# Sweep cost of ab initio DMRG with complementary operators

## Premises

**1. The Hamiltonian.** Take $K\ge 2$ real orthonormal spatial orbitals, hence $n={2}K$ spin orbitals, with fermion operators $a_\alpha^\dagger$ and $a_\alpha$. Let $t_{\alpha\beta}$ be the one-electron integrals and $w_{\alpha\beta,\gamma\delta}=\langle\alpha\beta|\gamma\delta\rangle-\langle\alpha\beta|\delta\gamma\rangle$ the antisymmetrised two-electron integrals in physicists' notation. Then

$$
H=\sum_{\alpha\beta}t_{\alpha\beta}\,a_\alpha^\dagger a_\beta+\frac14\sum_{\alpha\beta\gamma\delta}w_{\alpha\beta,\gamma\delta}\,a_\alpha^\dagger a_\beta^\dagger a_\delta a_\gamma . \tag{1}
$$

The matrix $t$ is symmetric. The array $w$ changes sign when the two indices of either pair are exchanged, and is unchanged when the pairs are exchanged. No integral is assumed to vanish.

**2. What "one sweep" means.** The density-matrix renormalisation group (DMRG) places the spin orbitals on a line, here one per site. Cut $\ell$ separates the first $\ell$ sites, $L$, from the other $n-\ell$, $R$. A *block* is a run of sites starting at one end of the line. It is represented by at most $M$ real orthonormal states, each of definite fermion parity, and $M$ is the bond dimension.

A step at cut $\ell$ starts from blocks of $\ell-1$ and $n-\ell-1$ sites and has three parts.

- *Enlarge.* Each block takes in the adjoining site, which gives $L$ and $R$ with $2M$ states each.
- *Solve.* The wavefunction is a $2M\times2M$ matrix $\Psi$ of definite total parity. A Lanczos iteration improves it by applying the projected Hamiltonian $m$ times.
- *Truncate.* The $M$ leading left singular vectors of $\Psi$ become the columns of a $2M\times M$ matrix $U$, and the operators of $L$ are transformed to this basis.

A sweep consists of the steps $\ell=1,\dots,n-1$. It takes its right blocks from the preceding sweep, which ran in the opposite direction.

**3. What is counted.** The unit of work is one multiply-add, and the product of a $d_1\times d_2$ with a $d_2\times d_3$ matrix costs $d_1d_2d_3$ units. All matrices are treated as dense, and blocks with fewer than $M$ states are padded with zeros. The identity and the adjoints count as operators of their own. The iteration number $m$ is held fixed as $K$ and $M$ grow.

## Why operator pairs set the cost

**4. Where the fermion signs go.** Define product states with the creators of $L$ standing to the left of those of $R$. An operator $O^R$ must pass the creators of $L$ before it acts on its own side. This gives no sign if $O^R$ contains an even number of fermion operators, and the parity $\Pi_L=(-1)^{N_L}$ if it contains an odd number, where $N_L$ counts the electrons in $L$. Therefore

$$
O^LO^R=\begin{cases}O^L\otimes O^R, & O^R\text{ even},\\ (O^L\Pi_L)\otimes O^R, & O^R\text{ odd}.\end{cases}
$$

In a basis of definite parity $\Pi_L$ is diagonal with entries $\pm1$, so it changes the signs of some columns and adds no term. Truncation preserves this property: $\Psi\Psi^{\mathsf T}$ does not connect even with odd states of $L$, so its eigenvectors, the left singular vectors of $\Psi$, can be chosen with definite parity.

**5. Where the cube of $M$ comes from.** Suppose $H$ has been written as a sum of $D$ products of a left and a right operator, called *pairs*. Projection onto a product basis acts on each factor separately and gives $\sum_\mu Y_\mu\otimes Z_\mu$, with matrices of size $2M\times2M$. In components,

$$
[(Y\otimes Z)\Psi]_{\lambda\rho}=\sum_{\lambda'\rho'}Y_{\lambda\lambda'}\Psi_{\lambda'\rho'}Z_{\rho\rho'},
\qquad\text{so}\qquad
H\Psi=\sum_{\mu=1}^{D}Y_\mu\Psi Z_\mu^{\mathsf T}. \tag{2}
$$

Each pair takes two matrix products, or $2(2M)^3=16M^3$ units, and the Kronecker product is never formed. The transformation $Y_\mu\to U^{\mathsf T}Y_\mu U$ takes $4M^3$ units for $Y_\mu U$ and $2M^3$ for the remaining product. These two tasks together cost

$$
(16m+6)\,M^3D \tag{3}
$$

per step. The dependence of (3) on the number of orbitals lies in $D$.

**6. The count without pre-summing.** By antisymmetry the two-electron sum in (1) can be restricted to $\alpha<\beta$ and $\gamma<\delta$, with the factor $1/4$ dropped. There are then $n^2$ one-electron and $\binom n2^2$ two-electron operator strings. Strings lying wholly on one side are collected into $H_L$ and $H_R$, where $H_X$ means (1) with all indices in $X$. At the central cut the strings that remain number

$$
N_\times={2}K^2+\binom{n}{2}^2-2\binom K2^2=\tfrac{1}{2}K^2\,({7}K^2-{6}K+5). \tag{4}
$$

One pair per string would thus give $O(M^3K^4)$ work per step and $O(M^3K^5)$ per sweep.

## Splitting the Hamiltonian at a cut

**7. The operators.** Strings that share their factor on one side can be merged, because $\sum_\nu Y\otimes Z_\nu=Y\otimes\sum_\nu Z_\nu$. For a set of sites $X$, define the *normal* operators, whose indices lie inside $X$,

$$
A_{\gamma\delta}=a_\gamma^\dagger a_\delta^\dagger\quad(\gamma<\delta),\qquad B_{\gamma\delta}=a_\gamma^\dagger a_\delta ,
$$

and the *complementary* operators, whose free indices $\alpha,\beta$ lie outside $X$,

$$
\begin{aligned}
P^X_{\alpha\beta}&=\frac12\sum_{\gamma,\delta\in X}w_{\alpha\beta,\gamma\delta}\,a_\delta a_\gamma=\sum_{\gamma<\delta}w_{\alpha\beta,\gamma\delta}\,A_{\gamma\delta}^\dagger ,\\
Q^X_{\alpha\beta}&=\sum_{\gamma,\delta\in X}w_{\alpha\gamma,\beta\delta}\,B_{\gamma\delta},\\
S^X_\alpha&=\frac12\sum_{\gamma\in X}t_{\alpha\gamma}\,a_\gamma+\frac12\sum_{\eta,\gamma,\delta\in X}w_{\alpha\eta,\gamma\delta}\,a_\eta^\dagger a_\delta a_\gamma .
\end{aligned} \tag{5}
$$

Each of these is a single matrix on the block, however many integrals have been summed into it.

**8. Where the factors come from.** Let $i,j\in L$ and $p,q\in R$. Sort the terms of (1) that cross the cut by how their indices are divided.

*One index in $L$, three in $R$.* If the lone index belongs to a creator, it can occupy either creator position. Exchanging the two positions changes the sign of both $w$ and the operator string, so the two placements are equal and $1/4$ becomes $1/2$. The result is $\sum_i a_i^\dagger$ times the cubic part of $S_i^R$. A lone annihilator gives the Hermitian conjugate, written h.c. The terms with three indices in $L$ follow by exchanging $L$ and $R$.

*Both creators in $L$, both annihilators in $R$.* Restricting the sum to $i<j$ turns $1/4$ into $1/2$ and gives $\sum_{i<j}A_{ij}P^R_{ij}$. The opposite division gives the conjugate.

*One creator and one annihilator on each side.* Four equal placements cancel the $1/4$ and leave $\sum w_{ip,jq}\,a_i^\dagger a_p^\dagger a_qa_j$. Moving $a_j$ past the two operators of $R$ gives a plus sign, so this is $\sum_{ij}B_{ij}Q^R_{ij}$.

*One-electron terms.* The hopping $\sum_{ip}t_{ip}(a_i^\dagger a_p+a_p^\dagger a_i)$ is produced once through $S^R$ and once through $S^L$. The factor $1/2$ in front of $t$ in (5) makes the two halves add up to it.

These classes exhaust the crossing terms, and their sum is

$$
\begin{aligned}
H={}&H_L+H_R+\sum_{i\in L}\big(a_i^\dagger S_i^R+\text{h.c.}\big)+\sum_{p\in R}\big(a_p^\dagger S_p^L+\text{h.c.}\big)\\
&+\sum_{i<j}\big(A_{ij}P^R_{ij}+\text{h.c.}\big)+\sum_{i,j}B_{ij}Q^R_{ij}.
\end{aligned} \tag{6}
$$

Equation (6) is an operator identity, since no term has been dropped. Both factors of $a_p^\dagger S_p^L$ are odd, so it equals $-S_p^La_p^\dagger$ and takes the form required in comment 4.

**9. Counting the pairs.** The first line of (6) holds $2+2\ell+2(n-\ell)=2+2n$ pairs. The second holds $2\binom\ell2+\ell^2=2\ell^2-\ell$. The derivation is equally valid with $L$ and $R$ exchanged, so we give the normal operators to the shorter side, and to $L$ at the central cut. With $s=\min(\ell,n-\ell)$,

$$
D(s)=2s^2-s+{4}K+2,\qquad D_{\max}=D(K)={2}K^2+{3}K+2. \tag{7}
$$

Every cut therefore carries $O(K^2)$ pairs. Each block $X$ stores $1$, $H_X$, its own $a_\gamma$ and the $S^X_\alpha$, together with adjoints. A *normal block* stores $A$, $A^\dagger$ and $B$ in addition, and a *complementary block* stores $P$, $P^\dagger$ and $Q$. Either set has $D(s)$ members.

**10. Why another grouping cannot lower the power.** Expand the factors of any decomposition into $D$ pairs in normal-ordered strings, which are linearly independent. The coefficients of $H$ then form a matrix, with left strings as rows and right strings as columns, that is a sum of $D$ matrices of rank at most one. Hence $D$ is at least the rank of any submatrix. The rows $a_i^\dagger a_j$ and columns $a_p^\dagger a_q$ give the submatrix $w_{ip,jq}$. If it has full rank, then $D\ge s^2$, and at the central cut no decomposition of the operator $H$ has fewer than $K^2$ pairs.

## Carrying the operators along

**11. Why products must be stored.** Projection does not preserve products. Take one site and keep its occupied state alone: the projected $a$ and $a^\dagger$ vanish, while the projected $a^\dagger a$ equals 1. So $A$ and $B$ cannot in general be recovered by multiplying the stored matrices of single operators. We need update rules that are *linear* in the stored operators of the old block, because linear relations survive projection.

**12. The update rules.** Add a site $x$ to $X$, giving $X'$, and let $\alpha,\beta$ lie outside $X'$. The new normal operators are $a_\gamma^\dagger a_x^\dagger$, $a_\gamma^\dagger a_x$, their adjoints and $a_x^\dagger a_x$, up to the sign fixed by index order. For the complementary operators, separate the terms of (5) in which a summation index equals $x$. In $P$ either annihilator can be $a_x$, and the two equal placements cancel the $1/2$. In $Q$ the creator, the annihilator or both can be on $x$:

$$
\begin{aligned}
P^{X'}_{\alpha\beta}&=P^X_{\alpha\beta}+a_x\sum_{\gamma\in X}w_{\alpha\beta,\gamma x}\,a_\gamma ,\\
Q^{X'}_{\alpha\beta}&=Q^X_{\alpha\beta}+\sum_{\gamma\in X}\big(w_{\alpha\gamma,\beta x}\,a_\gamma^\dagger a_x+w_{\alpha x,\beta\gamma}\,a_x^\dagger a_\gamma\big)+w_{\alpha x,\beta x}\,a_x^\dagger a_x .
\end{aligned} \tag{8}
$$

In the cubic part of $S$, the site $x$ can hold the creator, one annihilator, or the creator and one annihilator. It cannot hold both annihilators, since $a_x^2=0$. The three cases give the last three terms of

$$
S^{X'}_\alpha=S^X_\alpha+\tfrac12t_{\alpha x}\,a_x+a_x^\dagger P^X_{\alpha x}+Q^X_{\alpha x}\,a_x+a_x^\dagger a_x\sum_{\gamma\in X}w_{\alpha x,\gamma x}\,a_\gamma . \tag{9}
$$

No operator with three free indices is needed, because the sums over two block indices are already contained in $P$ and $Q$. Finally, (6) applied to the division of $X'$ into $x$ and $X$, with $x$ as the normal side, gives

$$
H_{X'}=H_X+t_{xx}\,a_x^\dagger a_x+a_x^\dagger a_x\,Q^X_{xx}+\Big(a_x^\dagger S^X_x+\tfrac12\sum_{\gamma\in X}t_{\gamma x}\,a_\gamma^\dagger a_x+\text{h.c.}\Big). \tag{10}
$$

Every term of (8)–(10) is one operator of $X$ times a $2\times2$ matrix on the untruncated site $x$. The rules therefore hold for the projected matrices too, and they involve no product of two $M\times M$ matrices.

**13. The price of pre-summing.** Adding a multiple of one $M\times M$ matrix to another costs $M^2$ units; call this a *scaled addition*. Let $X$ have $b$ sites, so that $u=n-b-1$ sites lie outside $X'$. Three cases occur.

*A normal block stays normal.* Equations (9) and (10) call for $u$ operators $P^X_{\alpha x}$, $u$ operators $Q^X_{\alpha x}$ and $Q^X_{xx}$, none of which is stored. Forming them from $A^\dagger$ and $B$ by (5) takes

$$
f(b)=u\left[\binom b2+b^2\right]+b^2
$$

scaled additions.

*A complementary block grows.* The operators needed in (9) and (10) are at hand. In (8), each of the $\binom u2$ operators $P$ needs one sum of $b$ terms, and each of the $u^2$ operators $Q$ needs two. The count is

$$
g(b)=b\left[\binom u2+2u^2\right].
$$

*A block passes the centre.* Before it grows, its normal operators are converted by (5) into $P$ and $Q$ for all $n-b$ outside indices. This takes

$$
h(b)=\binom b2\binom{n-b}2+b^2(n-b)^2
$$

scaled additions. Thus $f$ and $g$ are $O(K^3)$ and recur at each step, whereas $h$ is $O(K^4)$ and arises once per sweep for each side. Rebuilding all $P$ and $Q$ from (5) at every step would cost $O(M^2K^5)$ per sweep, and the rules (8) remove one power of $K$ from this.

The rest of an enlargement consists of the single sums in (9) and (10), copies, transpositions and Kronecker products with $2\times2$ matrices. It costs $O(M^2K^2)$ per step.

## The totals

**14. Summing over the cuts.** In a sweep $s$ takes each value from $1$ to $K-1$ twice and the value $K$ once. Over these ${2}K-1$ cuts, $\sum s=K^2$ and $\sum s^2=K({2}K^2+1)/3$. From (7) the total number of pairs is

$$
\Sigma=\tfrac{2}{3}K({2}K^2+1)-K^2+({4}K+2)({2}K-1)=\tfrac{4}{3}K^3+{7}K^2+\tfrac{2}{3}K-2. \tag{11}
$$

Each side is enlarged once for every $b$ from $0$ to ${2}K-2$. By the convention of comment 9, the left block converts at $b=K$ and the right block at $b=K-1$. The scaled additions counted by $f$, $g$ and $h$ therefore number

$$
\begin{aligned}
W={}&\sum_{b=0}^{K-1}f(b)+h(K)+\sum_{b=K}^{{2}K-2}g(b)\\
&+\sum_{b=0}^{K-2}f(b)+h(K-1)+\sum_{b=K-1}^{{2}K-2}g(b)\\
={}&\tfrac{1}{6}K\,({35}K^3-{44}K^2+{19}K-4),
\end{aligned} \tag{12}
$$

where the last line follows from the sums of first, second and third powers of integers. The leading coefficient can be read off separately. On one side, $f$ contributes $\int_0^K\tfrac32({2}K-b)b^2\,db=\tfrac{5}{8}K^4$, $g$ contributes $\int_0^K\tfrac52({2}K-u)u^2\,du=\tfrac{25}{24}K^4$, and the conversion contributes $\tfrac54K^4$. Their sum, doubled for the two sides, is $\tfrac{35}{6}K^4$.

**15. The sweep cost.** Multiplying out (3) and (12) gives the two contributions

$$
T_3=(16m+6)\,M^3\,\Sigma,\qquad T_2=M^2\,W. \tag{13}
$$

The singular value decomposition adds $O(M^3)$ per step, the Lanczos vector operations add $O(M^2)$, and the rest of the enlargement adds $O(M^2K^2)$. Under the premises of comments 1–3 the work of one sweep is

$$
\boxed{\,T=T_3+T_2+O(M^3K+M^2K^3)=O(M^3K^3+M^2K^4)\,} \tag{14}
$$

The first term pays for using and transforming the operators, and the second for assembling them. For large $K$, (11)–(13) give

$$
\frac{T_2}{T_3}\simeq\frac{35}{8\,(16m+6)}\,\frac KM .
$$

Both terms must be kept when $K$ and $M$ vary independently. For $K\le M$ the bound reduces to $O(M^3K^3)$.

**16. Why memory and disk differ by one power.** A step works on the operators of one cut. Its two enlarged sets hold $2D$ matrices of $4M^2$ entries, at most

$$
N_{\rm mem}=8M^2D_{\max}=O(M^2K^2) \tag{15}
$$

numbers. The sets from which they are built, and the truncated set produced, are of the same order. The integrals take a further $O(K^4)$ numbers, which lies within the bound (15) for $K\le M$.

The right sets ahead of the current cut are needed later in this sweep, and the left sets behind it are needed in the return sweep. If each set is deleted after use, the disk holds at most one set of $M\times M$ matrices per cut, or

$$
N_{\rm disk}=M^2\,\Sigma=O(M^2K^3) \tag{16}
$$

numbers.

**17. The nearest-neighbour chain.** On the same $n$ sites take on-site terms and $r$ operator products on each bond, with $r$ independent of $K$. One bond crosses each cut, so the pairs are $H_L\otimes1$, $1\otimes H_R$ and those $r$ products, and $D=r+2$. The boundary operators act on the newly added site, and the block Hamiltonian is updated with a fixed number of terms, so an enlargement costs $O(M^2)$. Summing (3) over the cuts gives

$$
T_3^{\rm nn}=(16m+6)\,M^3\,(r+2)({2}K-1). \tag{17}
$$

The singular value decompositions are of the same order, and the sweep costs $O(M^3K)$. The quotient $T_3/T_3^{\rm nn}=\Sigma/[(r+2)({2}K-1)]$ is independent of $M$ and $m$. The two additional powers of $K$ in $T_3$ are thus those of the mean number of pairs per cut.

## Illustration: the π space of pentacene

**18. The numbers.** Take one π orbital on each carbon atom of pentacene, so that $K$ = 22, with 44 spin orbitals and 43 steps per sweep. Assume a bond dimension $M$ = 1000, $m$ = 10 applications of the Hamiltonian per step, and 8 bytes per stored number. For comparison assume a nearest-neighbour chain of the same length with $r$ = 3, standing for a hop in each direction and a density–density product. The counts require no values of the integrals, and they belong to the dense cost model of comment 3 with these assumed parameters.

| Quantity | Equation | Value |
|---|---|---|
| Crossing strings at the central cut, $N_\times$ | (4) | 7.89 × 10⁵ |
| Pairs at the central cut, $D_{\max}$ | (7) | 1036 |
| Pairs summed over the sweep, $\Sigma$ | (11) | 17598 |
| Scaled additions, $W$ | (12) | 1.29 × 10⁶ |
| Multiply-adds $T_3$ | (13) | 2.92 × 10¹⁵ |
| Multiply-adds $T_2$ | (13) | 1.29 × 10¹² |
| Memory for the enlarged sets, in bytes | (15) | 6.63 × 10¹⁰ |
| Disk, in bytes | (16) | 1.41 × 10¹¹ |
| Multiply-adds $T_3^{\rm nn}$ of the chain | (17) | 3.57 × 10¹³ |

At the central cut there are 762 times as many crossing strings as pairs in (6). The pre-summing that achieves this reduction costs less than the matrix products that use its result, with $T_2/T_3$ = 4.42 × 10⁻⁴. The leading term $\tfrac43K^3$ supplies the fraction 0.81 of $\Sigma$ at this size, the remainder coming from the lower powers in (11). A cut carries on average 409 pairs, against 5 for the chain, so at equal $M$ and $m$ the matrix products of the π-space sweep cost 81.9 times as much as those of the nearest-neighbour sweep.

The work per sweep from (13) and (17) is plotted against $K$ on logarithmic axes, with $M$ = 1000, $m$ = 10 and $r$ = 3 held fixed. The matrix products $T_3$ approach their leading $K^3$ term from above and draw away from the chain, whose cost grows only linearly in $K$. The pre-summing $T_2$ rises most steeply, as $K^4$ for large $K$, but stays far below $T_3$ over the whole range shown, where $K<M$.

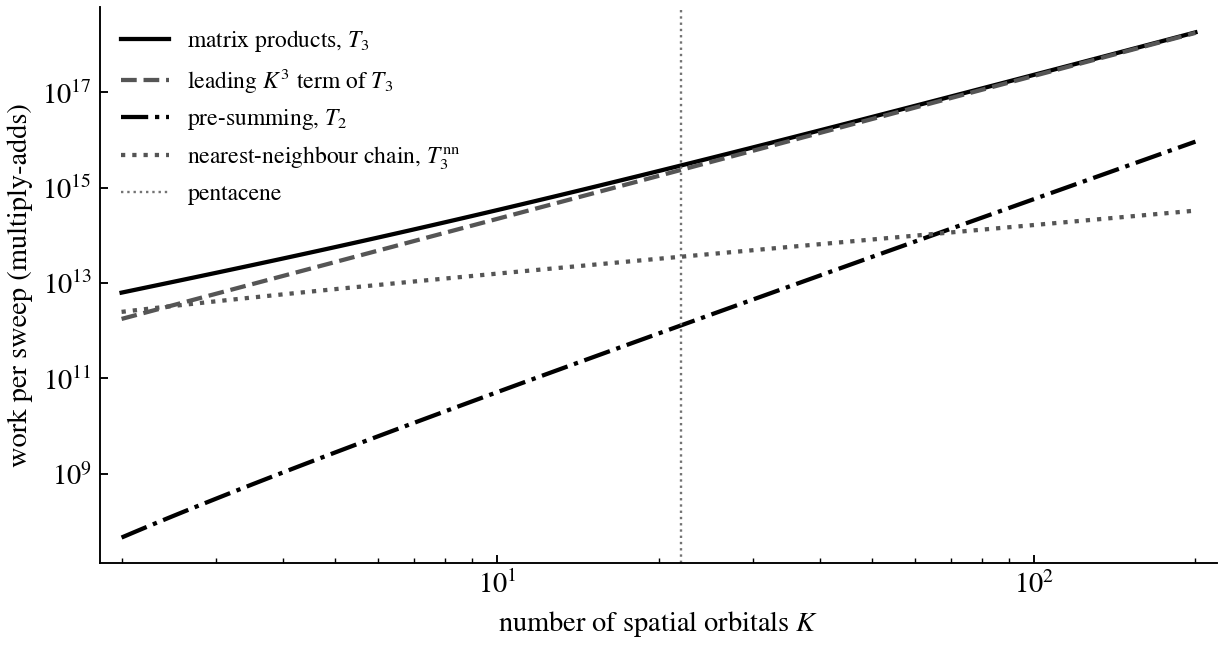

